Appendix: Limits and scaling of the innermost source and drain dopants

1. Model and dimensionless groups

A channel of cross-section A runs from the source edge at x = 0 to the drain edge at x = L. Source dopants are points placed independently, as a Poisson process, with mean concentration N₀ exp(−x/b) for x ≥ 0. The drain supplies an independent mirror-image tail. Each tail continues past the opposite edge, and the channel holds no other dopants. The front X is the distance from an edge to the furthest dopant of its tail, with X = 0 if the tail is empty. Angle brackets denote ensemble averages, Var a variance, σ a standard deviation and γ Euler's constant.

The axial positions depend on N₀ and A through the line density N₀A. The three lengths 1/(N₀A), b and L leave two dimensionless groups,

M = N₀Ab and Λ = L/b,

where M is the mean number of dopants in one tail. A single front does not involve L, so dimensional analysis requires ⟨X⟩ = b m(M) and Var X = b² v(M), with dimensionless functions m and v.

The numerical example is an arsenic tail with b = 0.7 nm per e-fold in a silicon nanosheet. We assume N₀ = 10²⁰ cm⁻³, a thickness of 5 nm, a width of 20 nm and L = 16 nm, so that M = 7 and Λ = 22.9. All numbers below belong to this model.

2. The Gumbel law

Integrating the line density gives a mean number M exp(−x/b) of dopants beyond x. The front lies at or below x when that region is empty, which has the Poisson probability

P(X ≤ x) = exp[−M exp(−x/b)], x ≥ 0. (1)

Equation (1) includes a weight exp(−M) at X = 0. Extending its right side to all real x defines a variable G = b(ln M + Z), where Z obeys the standard Gumbel law P(Z ≤ z) = exp[−exp(−z)]. The front is then X = max(G, 0).

The variable T = exp(−Z) is exponentially distributed with unit mean, so ⟨exp(sZ)⟩ = Γ(1 − s) for s < 1. The first two derivatives of ln Γ(1 − s) at s = 0 give ⟨Z⟩ = γ and Var Z = π²/6. With g = ln M + γ,

⟨G⟩ = bg, σ(G) = πb/√6. (2)

The most probable value of G is b ln M. Multiplying N₀ or A by a factor r translates the distribution by b ln r and leaves its width unchanged. In the example the mode lies at 1.36 nm, the mean at 1.77 nm, and σ(G) = 0.898 nm.

3. Sparse and dense tails

With u = x/b, the moments m and m₂ = ⟨X²⟩/b² are the integrals of 1 − exp[−M exp(−u)] over u ≥ 0 with weights 1 and 2u. Expanding in M and integrating term by term gives

m = Σ (−1)ᵏ⁺¹ Mᵏ/(k·k!), m₂ = 2 Σ (−1)ᵏ⁺¹ Mᵏ/(k²·k!), (3)

with sums over k ≥ 1. Since v = m₂ − m², the sparse limit M ≪ 1 is

m = M − M²/4 + O(M³),
v = 2M − 5M²/4 + O(M³),
σ(X) = b√(2M) [1 − 5M/16 + O(M²)]. (4)

To leading order the spread in this regime scales as √(N₀Ab³).

For the dense limit, consider a variable U of finite variance and its negative part Y = max(−U, 0). The clipped variable max(U, 0) equals U + Y and its square equals U² − Y², so

Var max(U, 0) = Var U − ⟨Y²⟩ − 2⟨U⟩⟨Y⟩ − ⟨Y⟩². (5)

For U = G/b we have P(Y > y) = exp[−M exp(y)] at y ≥ 0. Hence ⟨Y⟩ is the exponential integral E₁(M), the integral of exp(−t)/t from M to infinity, and ⟨Y²⟩ is

J = 2 ∫₀^∞ y exp[−M exp(y)] dy.

For every M > 0 it follows that

m = g + E₁(M), v = π²/6 − J − 2gE₁(M) − E₁(M)². (6)

Integration by parts gives E₁(M) = [exp(−M)/M][1 + O(1/M)], and exp(y) ≥ 1 + y gives J ≤ 2 exp(−M)/M². For M ≫ 1, therefore,

m ≈ g + exp(−M)/M, v ≈ π²/6 − 2g exp(−M)/M, (7)

where each correction has a relative error of order 1/M.

4. Crossover in dopant number

The series (3) give M dm/dM = 1 − exp(−M) and M dm₂/dM = 2m. Thus

M dv/dM = 2m exp(−M) > 0.

At fixed b the spread rises monotonically with cross-section and concentration towards the upper bound πb/√6, so enlarging the sheet does not average the fluctuation away.

This monotonic rise is shown in the figure, where σ(X) from (6) is plotted against M on logarithmic axes at fixed b = 0.7 nm. The spread follows the sparse form b√(2M) for M ≪ 1 and levels off at πb/√6 = 0.898 nm once the tail holds a few dopants on average. The example, at M = 7, lies on the plateau.

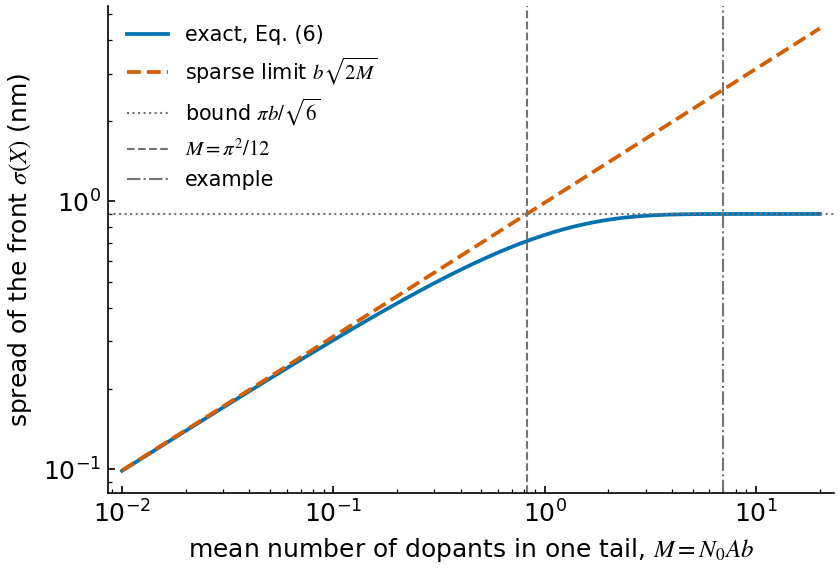

The leading forms 2M and π²/6 of v intersect at M = π²/12 = 0.822, which corresponds to A = 11.7 nm² at the example's N₀ and b. The spread comes within 1% of its bound at M = 3.37, or A = 48.1 nm². Equation (6) gives the following values for a series of assumed widths at fixed thickness, N₀ and b.

Width (nm) | M | ⟨X⟩ (nm) | σ(X) (nm)
2 | 0.700 | 0.416 | 0.677
5 | 1.75 | 0.844 | 0.839
20 | 7 | 1.766 | 0.898
60 | 21 | 2.535 | 0.898

5. The gap between two fronts

Label the source and drain by 1 and 2. The signed gap is D = L − X₁ − X₂, and the dopant-free length is defined as max(D, 0), which vanishes when the fronts cross. Independence gives ⟨D⟩ = L − 2bm and Var D = 2b²v. For M ≫ 1, these tend to the moments of Δ = L − G₁ − G₂:

⟨Δ⟩ = L − 2b(ln M + γ), σ(Δ) = πb/√3. (8)

In the example ⟨Δ⟩ = 12.5 nm and σ(Δ) = 1.27 nm. By (6), σ(D) lies below σ(Δ) by a fraction 1.9 × 10⁻⁴.

Because Δ/b = Λ − 2 ln M + ln(T₁T₂), the event Δ < d is the event T₁T₂ < q, where

q = M² exp(−Λ + d/b).

Averaging P(T₂ > q/T₁) = exp(−q/T₁) over T₁ gives

P(Δ < d) = Φ(q) = 1 − ∫₀^∞ exp(−t − q/t) dt = 1 − 2√q K₁(2√q), (9)

where K₁ is the modified Bessel function of the second kind.

The error of using (9) for D can be bounded at any d < L. Since D ≤ Δ, we have P(D < d) ≥ Φ. For D < d to hold while Δ < d fails, one G must be negative and the other must exceed L − d, which has probability 2 exp(−M) P(G > L − d). Also Φ ≥ [1 − exp(−M)] P(G > L − d). Therefore P(D < d)/Φ exceeds one by at most 2/[exp(M) − 1], which is 0.0018 in the example, however rare the event.

6. Short and long channels

For M ≫ 1, setting d = 0 gives the crossing probability P(D < 0) ≈ Φ(q₀), with q₀ = M² exp(−Λ). The small- and large-argument expansions of K₁ yield

Φ = q[ln(1/q) + 1 − 2γ] + O(q² ln q) for q ≪ 1, (10)

1 − Φ = √π q^(1/4) exp(−2√q) [1 + 3/(16√q) + O(1/q)] for q ≫ 1. (11)

The crossover q₀ = 1 occurs at L = 2b ln M, where the two modes meet and Φ = 0.720. For the example's tails this length is 2.72 nm. Well below it, (11) makes an open gap improbable. Well above it, and for M ≫ 1, (10) makes the crossing probability scale as (N₀Ab)² exp(−L/b) times a logarithmic factor; at the assumed L it is 1.1 × 10⁻⁷.

Crossing also corrects the variance of the dopant-free length. Let δ = ⟨Δ⟩/b = ln(1/q₀) − 2γ. For q₀ ≪ 1, (10) gives the negative part Y of Δ/b the distribution P(Y > y) ≈ q₀(δ + 1 + y) exp(−y). Integration gives ⟨Y⟩ ≈ q₀(δ + 2) and ⟨Y²⟩ ≈ 2q₀(δ + 3). To first order in q₀, (5) becomes

Var max(Δ, 0) ≈ b²[π²/3 − 2q₀(δ² + 3δ + 3)]. (12)

In the example this lowers the standard deviation by a fraction 6.6 × 10⁻⁷. Together, (7) and (12) place the law πb/√3 for the dopant-free length in the window

1 ≪ N₀Ab ≪ exp[L/(2b)].

Empty tails set its lower limit and crossing fronts set its upper limit.

7. Rare short gaps

For a chosen probability p, let qₚ solve Φ(qₚ) = p. The gap Δ falls below

dₚ = L − b ln(M²/qₚ)

with that probability. At p = 10⁻⁶, we find qₚ = 6.1 × 10⁻⁸ and dₚ = 1.64 nm. A Gaussian with the mean and standard deviation (8) would give the larger value 6.43 nm, so these two moments understate the shortening at this probability.

For M ≫ 1, keeping the crossing probability Φ(q₀) at or below p requires L ≥ b ln(M²/qₚ), which is 14.4 nm in the example. Each doubling of A or N₀ adds 2b ln 2 = 0.970 nm to this length while leaving σ(Δ) unchanged.